\section*{Bond energy lost to a small twist}

\textbf{Student:} Two wafers of one crystal are bonded, and one is turned about the interface normal by 2 degrees. Pulling them apart exposes the same two surfaces as it would without the twist. Why should the work of separation be smaller?

\textbf{Lecturer:} Because the start of the process has changed. The reversible work at fixed temperature is the free energy of the separated crystals minus that of the joined pair. The twist leaves the first alone and raises the second. Per unit area the result is
\begin{equation}
W=2\gamma_s-g,\qquad g=\frac{\mu b\theta}{2\pi}\,(A-\ln\theta).
\label{result}
\end{equation}
Here $\theta$ is the twist in radians, $\mu$ the isothermal shear modulus, $b$ the length of a Burgers vector, and $A$ a number that contains the core energy. The symbol $2\gamma_s$ is the sum of the free energies of the two exposed faces, so $\gamma_s$ is their mean.

\textbf{Student:} Which geometry does that describe?

\textbf{Lecturer:} Take (001) faces of a zinc blende crystal, oriented so that zero twist restores the perfect crystal. The translations within the interface form a square lattice of side $b$. Let $x$ and $y$ run along its sides and $z$ along the normal, with the interface at $z=0$. Each crystal is an isotropic elastic half-space. We keep the terms of order $\theta\ln\theta$ and $\theta$ in $g$, and drop those that vanish faster as $\theta\to0$.

\section*{First derivation: summed stress fields and a cut}

\textbf{Student:} Start with the separation, then. If the joined pair contains dislocations, don't they stay behind in the pieces?

\textbf{Lecturer:} Their lines lie in the plane that is opened. After the cut each piece is a single crystal with free surfaces and no dislocation inside, so it relaxes to zero stress. A rigid rotation of a piece costs nothing. Measured from the perfect crystal, the separated state therefore has free energy $2\gamma_s$ per area and the joined state has $g$. Their difference is $W=2\gamma_s-g$. What remains is to find $g$.

\textbf{Student:} Why two arrays of screws? One array already shears one crystal past the other.

\textbf{Lecturer:} Let us see what one array does. Put screw lines along $y$ at $x=nd$, for all integers $n$. One screw at the origin has $u_y=(b/2\pi)\,\phi$, where $\phi$ is the polar angle from $x$ towards $z$. Its stresses are
\begin{equation}
\sigma_{yz}=\frac{\mu b}{2\pi}\frac{x}{x^2+z^2},\qquad
\sigma_{xy}=-\frac{\mu b}{2\pi}\frac{z}{x^2+z^2}.
\end{equation}
They are the real and imaginary parts of $(\mu b/2\pi)/(x+iz)$. The symmetric sum over the array uses $\sum_n 1/(\zeta-n)=\pi\cot\pi\zeta$ and gives
\begin{equation}
\sigma_{yz}+i\sigma_{xy}=\frac{\mu b}{2d}\cot\frac{\pi(x+iz)}{d}.
\label{cot}
\end{equation}
Far above the interface the cotangent tends to $-i$, and far below it tends to $+i$. So $\sigma_{xy}\to\mp\mu b/2d$, and this shear stress does not decay. It stores the energy density $\mu b^2/8d^2$ throughout both crystals, so the energy per area grows with their thickness.

\textbf{Student:} And a second array would double the trouble.

\textbf{Lecturer:} With the same handedness it removes the trouble. Lay its lines along $x$ at $y=md$, with displacement $u_x$. The same handedness means $u_x=-(b/2\pi)\,\phi'$ for one line, where $\phi'$ runs from $y$ towards $z$. The far gradients of the two arrays are then
\begin{equation}
\frac{\partial u_y}{\partial x}=\mp\frac{b}{2d},\qquad
\frac{\partial u_x}{\partial y}=\pm\frac{b}{2d},
\end{equation}
with the upper sign for $z>0$. Their sum, the shear strain, is zero. The rotation about $z$, which is half of $\partial_xu_y-\partial_yu_x$, equals $\mp b/2d$. The two crystals are turned against each other by
\begin{equation}
\theta=\frac bd .
\label{frank}
\end{equation}

\textbf{Student:} You cancelled the far stress between the arrays. Then they interact, and you can't just add their energies.

\textbf{Lecturer:} The cancelled part is the mean stress. For $z>0$ the expansion
\begin{equation}
\cot\pi\zeta=-i\Bigl(1+2\sum_{n\ge1}e^{2\pi in\zeta}\Bigr),\qquad \zeta=\frac{x+iz}{d},
\end{equation}
shows that the average over $x$ at fixed $z$ equals the far value. For $z<0$ the complex conjugate shows the same. Once the means have cancelled, array one leaves a part $s_1(x,z)$ of $\sigma_{xy}$, and array two leaves $s_2(y,z)$. Each averages to zero along its own coordinate. The cross term in the energy contains the product $s_1s_2$, whose average over $x$ and $y$ is the product of the averages, hence zero. The other two stresses, $\sigma_{yz}$ and $\sigma_{xz}$, each belong to one array.

\textbf{Student:} That average runs straight through the cores, where elasticity has no say.

\textbf{Lecturer:} So we correct for the crossings. Assign each one a finite energy $E_n$ for whatever involves both cores at once. There are $1/d^2$ crossings per area, and they add $E_n\theta^2/b^2$ to $g$. This vanishes faster than $\theta$, so we drop it. To the orders kept, the arrays add.

\textbf{Student:} Now the energy of one array, without its mean stress.

\textbf{Lecturer:} Remove the mean gradient by writing $v=u_y\pm(b/2d)x$, upper sign for $z>0$, and choose the constants so that $v$ decays away from the interface. Then $v$ is periodic in $x$. Between the lines, the gradient $\partial u_y/\partial x$ is zero at $z=0$ by equation~\eqref{cot}. The jump $\Delta=v(0^+)-v(0^-)$ therefore has slope $b/d$. It is odd about the midpoint between two lines, so
\begin{equation}
\Delta=b\left(\frac xd-\frac12\right),\qquad 0<x<d.
\end{equation}
Remove a tube of radius $r_0$ around each line. The elastic energy is half the surface integral of traction times displacement. The sides of one period cancel and the far faces contribute nothing. An isolated screw puts no traction on its tube. The remaining traction there is bounded, so the tube contributes a term that vanishes with $r_0/d$. The two faces of the cut leave $-\frac12\int\sigma_{yz}\Delta\,dx$. With $s=x/d$ and $\rho=r_0/d$, the energy per length of line is
\begin{equation}
E_1=\frac{\mu b^2}{4}\int_{\rho}^{1-\rho}\cot(\pi s)\left(\frac12-s\right)ds .
\label{cut}
\end{equation}

\textbf{Student:} Near $s=0$ that diverges as the tube shrinks.

\textbf{Lecturer:} Logarithmically, and we need the constant beside the logarithm. The integrand is symmetric about $s=\frac12$, so double the integral from $\rho$ to $\frac12$. Use $\cot\pi s=\pi^{-1}\,d\ln(2\sin\pi s)/ds$ and integrate by parts:
\begin{equation}
\int_\rho^{1/2}\!\!\cot(\pi s)\Bigl(\tfrac12-s\Bigr)ds
=-\frac{\frac12-\rho}{\pi}\ln(2\sin\pi\rho)+\frac1\pi\int_\rho^{1/2}\!\!\ln(2\sin\pi s)\,ds .
\end{equation}
The last integral tends to zero with $\rho$, because $\int_0^{1/2}\ln(2\sin\pi s)\,ds=0$. The first term tends to $-(1/2\pi)\ln(2\pi\rho)$. Hence
\begin{equation}
E_1=\frac{\mu b^2}{4\pi}\ln\frac{d}{2\pi r_0}.
\end{equation}

\textbf{Student:} There it is: $4\pi$. Your result has $2\pi$.

\textbf{Lecturer:} One array has $1/d$ of line length per area, and there are two arrays. Add the energy $E_c$ per length inside each tube and use equation~\eqref{frank}:
\begin{equation}
g=\frac{2}{d}(E_1+E_c)
=\frac{\mu b\theta}{2\pi}\left[\ln\frac{b}{2\pi r_0}+\frac{4\pi E_c}{\mu b^2}-\ln\theta\right].
\end{equation}
This is equation~\eqref{result}, with
\begin{equation}
A=\ln\frac{b}{2\pi r_0}+\frac{4\pi E_c}{\mu b^2}.
\label{A1}
\end{equation}

\textbf{Student:} But you chose $r_0$. A bigger tube lowers the logarithm, so the bond gets stronger by decree.

\textbf{Lecturer:} A bigger tube also encloses more energy. Going from $r_0$ to $r_0'$ moves $(\mu b^2/4\pi)\ln(r_0'/r_0)$ from $E_1$ into $E_c$. Put that into equation~\eqref{A1} and $A$ is unchanged.

\section*{Second derivation: bonding by elastic waves}

\textbf{Student:} I would trust it more without tubes and summed stresses.

\textbf{Lecturer:} Then run the process the other way and bond two separate crystals. Hold them apart, stress-free, with the upper one turned by $\theta$. Relative to the lower crystal, its sites near the interface are displaced by
\begin{equation}
D_x=-\theta y,\qquad D_y=\theta x .
\end{equation}
The crystals are in registry wherever this vector is a translation of the square lattice. Such points form a square grid of spacing $d=b/\theta$.

\textbf{Student:} Between those points the bonds don't line up. Does the gain drop there?

\textbf{Lecturer:} Let the crystals strain so that they do line up. In the cell around the origin, the elastic displacement of the upper face minus that of the lower must then be $-\theta x$ along $y$ and $+\theta y$ along $x$. In the next cell the target is the next lattice translation. The jump along $y$ is thus a sawtooth in $x$ of period $d$:
\begin{equation}
f(x)=-\frac{bx}{d}=\sum_{n\ge1}\frac{(-1)^n b}{\pi n}\sin\frac{2\pi nx}{d},
\qquad |x|<\frac d2 .
\label{saw}
\end{equation}
The jump along $x$ is a sawtooth in $y$ of the same height and period.

\textbf{Student:} A sawtooth has steps of height $b$. No crystal does that at a point.

\textbf{Lecturer:} So spread each step. Let its slope follow the normalised profile $p(x)=(w/\pi)/(x^2+w^2)$ with a fixed half-width $w$. The Fourier transform of $p$ is $e^{-|k|w}$, so harmonic $n$ has the amplitude
\begin{equation}
|f_n|=\frac{b}{\pi n}\,e^{-2\pi nw/d}.
\end{equation}
Inside the spread steps the bonds are out of registry. Call the cost of that $E_m$ per length of line.

\textbf{Student:} What does one harmonic cost in strain?

\textbf{Lecturer:} The displacement lies along $y$ and varies with $x$ and $z$, so equilibrium is Laplace's equation. For a jump $f\sin kx$, the solution that decays and has continuous traction is
\begin{equation}
u_y=\pm\frac f2\sin(kx)\,e^{-k|z|},
\end{equation}
upper sign for $z>0$. The squared gradient is $(k^2f^2/4)e^{-2k|z|}$. Multiplied by $\mu/2$ and integrated over both half-spaces, it gives the energy per area
\begin{equation}
e(k)=2\cdot\frac\mu2\cdot\frac{k^2f^2}{4}\cdot\frac1{2k}=\frac{\mu kf^2}{8}.
\label{mode}
\end{equation}

\textbf{Student:} Do the harmonics add, and do the two sawteeth?

\textbf{Lecturer:} Different harmonics of one sawtooth are orthogonal over a period. A harmonic in $x$ and one in $y$ share the stress $\sigma_{xy}$, but their product averages to zero over the plane. So we add. With $k=2\pi n/d$, one sawtooth costs per area
\begin{equation}
\sum_{n\ge1}\frac\mu8\,\frac{2\pi n}{d}\,\frac{b^2}{\pi^2n^2}\,e^{-4\pi nw/d}
=-\frac{\mu b^2}{4\pi d}\ln\left(1-e^{-4\pi w/d}\right),
\label{sum}
\end{equation}
where $\sum_{n\ge1} e^{-nq}/n=-\ln(1-e^{-q})$ was used. As $\theta\to0$, $q=4\pi w/d=4\pi w\theta/b$ goes to zero and the logarithm contributes $-\ln q$.

\textbf{Student:} And the bond energy itself?

\textbf{Lecturer:} Closing the gap in full registry releases $2\gamma_s$ per area. From that we pay for two sawteeth and for the misfit along the line length $2/d$. As before, crossings enter at order $\theta^2$. The net release is the work needed to reverse the process:
\begin{equation}
W=2\gamma_s-\frac{\mu b\theta}{2\pi}\left[\ln\frac{b}{4\pi w}+\frac{4\pi E_m}{\mu b^2}-\ln\theta\right].
\end{equation}
This is equation~\eqref{result} again, now with
\begin{equation}
A=\ln\frac{b}{4\pi w}+\frac{4\pi E_m}{\mu b^2}.
\label{A2}
\end{equation}

\textbf{Student:} That is a different $A$. Which one is right?

\textbf{Lecturer:} They are two descriptions of one core. The tube energy $E_c$ holds everything within $r_0$, strain included. The misfit energy $E_m$ holds the disordered bonds and leaves the strain to the waves. Both describe the same boundary if equations~\eqref{A1} and~\eqref{A2} agree, which requires
\begin{equation}
E_m=E_c+\frac{\mu b^2}{4\pi}\ln\frac{2w}{r_0}.
\label{match}
\end{equation}
The coefficient of $\theta\ln\theta$ contains neither core model.

\section*{What each route assumes}

\textbf{Student:} List the premises. First the shared ones.

\textbf{Lecturer:} Both routes use linear isotropic elasticity, half-spaces, and a small twist. Both take a regular square grid of undissociated screw lines, a finite energy per crossing, and no other defect or foreign layer at the interface. Both compare states at one temperature, so $\gamma_s$ and the core energies are free energies. The separated faces have the same $\gamma_s$ with and without the twist.

\textbf{Student:} And separately?

\textbf{Lecturer:} The first route assumes that linear elasticity holds down to $r_0$, that $r_0$ is much smaller than $d$, and that $E_c$ does not depend on $\theta$. It takes the screw lines as given and derives the rotation from them. The second route assumes a step profile with fixed $w$, much smaller than $d$, and an $E_m$ that does not depend on $\theta$. It takes the rotation as given and derives the grid from registry.

\section*{The loss at the given twist}

\textbf{Student:} Put numbers in. How much of the bond is gone?

\textbf{Lecturer:} Take a model zinc blende semiconductor with assumed values $b=$ 0.4~nm, $\mu=$ 40~GPa and $\gamma_s=$ 1~J/m$^2$. For the core, assume $r_0=$ 0.1~nm and $E_c=$ 0.3~eV/\AA. The twist of 2 degrees is 0.0349~rad, so the lines are 11.5~nm apart. Equation~\eqref{A1} gives $A=$ 0.492. Then
\begin{itemize}
\item the loss is $g=$ 0.342~J/m$^2$;
\item the work of separation is $W=$ 1.66~J/m$^2$;
\item the lost share of the ideal bond energy is 17.1\,\%.
\end{itemize}
These are results for the model.

\textbf{Student:} You dropped terms that vanish with $\theta$, but $\theta$ isn't zero here.

\textbf{Lecturer:} Then keep the finite core widths. The cut integral~\eqref{cut}, taken with $\rho=r_0/d$, gives $g=$ 0.344~J/m$^2$. For the waves, assume $w=$ 0.1~nm and take $E_m$ from equation~\eqref{match}, which is 0.520~eV/\AA. The sum~\eqref{sum} then gives $g=$ 0.347~J/m$^2$. Both agree with the small-angle formula to within two percent.

\textbf{Student:} So each degree of twist costs half of that loss?

\textbf{Lecturer:} No, because the cost is not linear in the angle. Differentiate equation~\eqref{result}:
\begin{equation}
\frac{dg}{d\theta}=\frac{\mu b}{2\pi}(A-1-\ln\theta)=\frac g\theta-\frac{\mu b}{2\pi}.
\end{equation}
The average cost up to this twist is 0.171~J/m$^2$ per degree. The slope at this twist is 0.127~J/m$^2$ per degree. The slope is smaller because adding lines brings them closer together, which shortens the range of each line's strain field and lowers the energy per line. Near perfect alignment, by contrast, $-\ln\theta$ grows without bound, so the first small part of the twist costs the most bond energy per degree.

The plot below shows the loss $g$ from equation~\eqref{result} against the twist angle, with $b=$ 0.4~nm, $\mu=$ 40~GPa, $r_0=$ 0.1~nm and $E_c=$ 0.3~eV/\AA{} held fixed. The straight line is your constant cost per degree, chosen to give the same loss at 2 degrees. The curve rises steeply at first and runs above the line up to that twist, then falls below it.

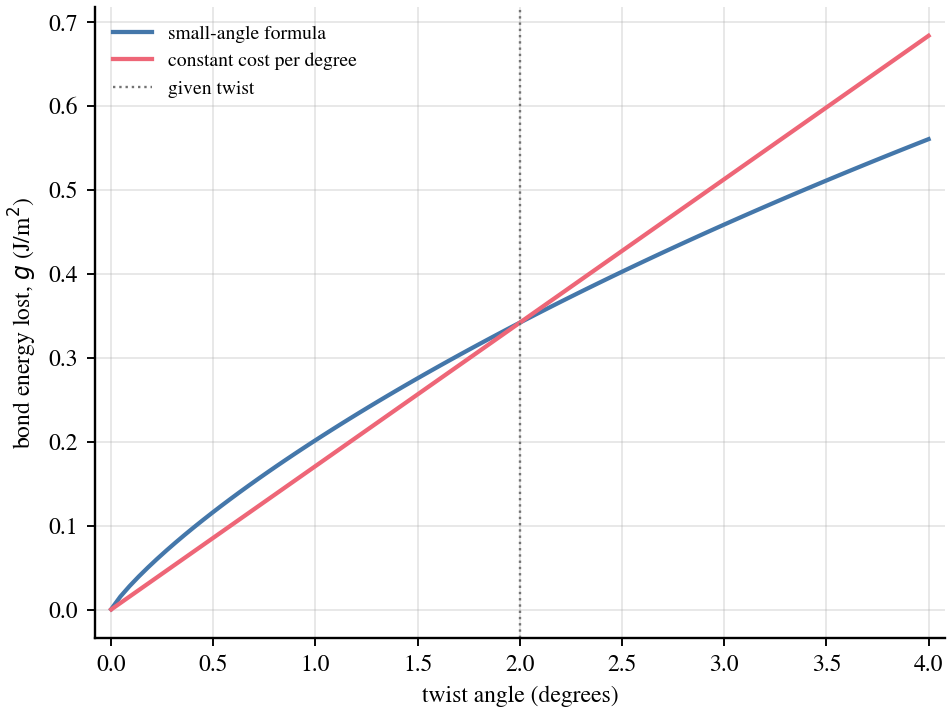

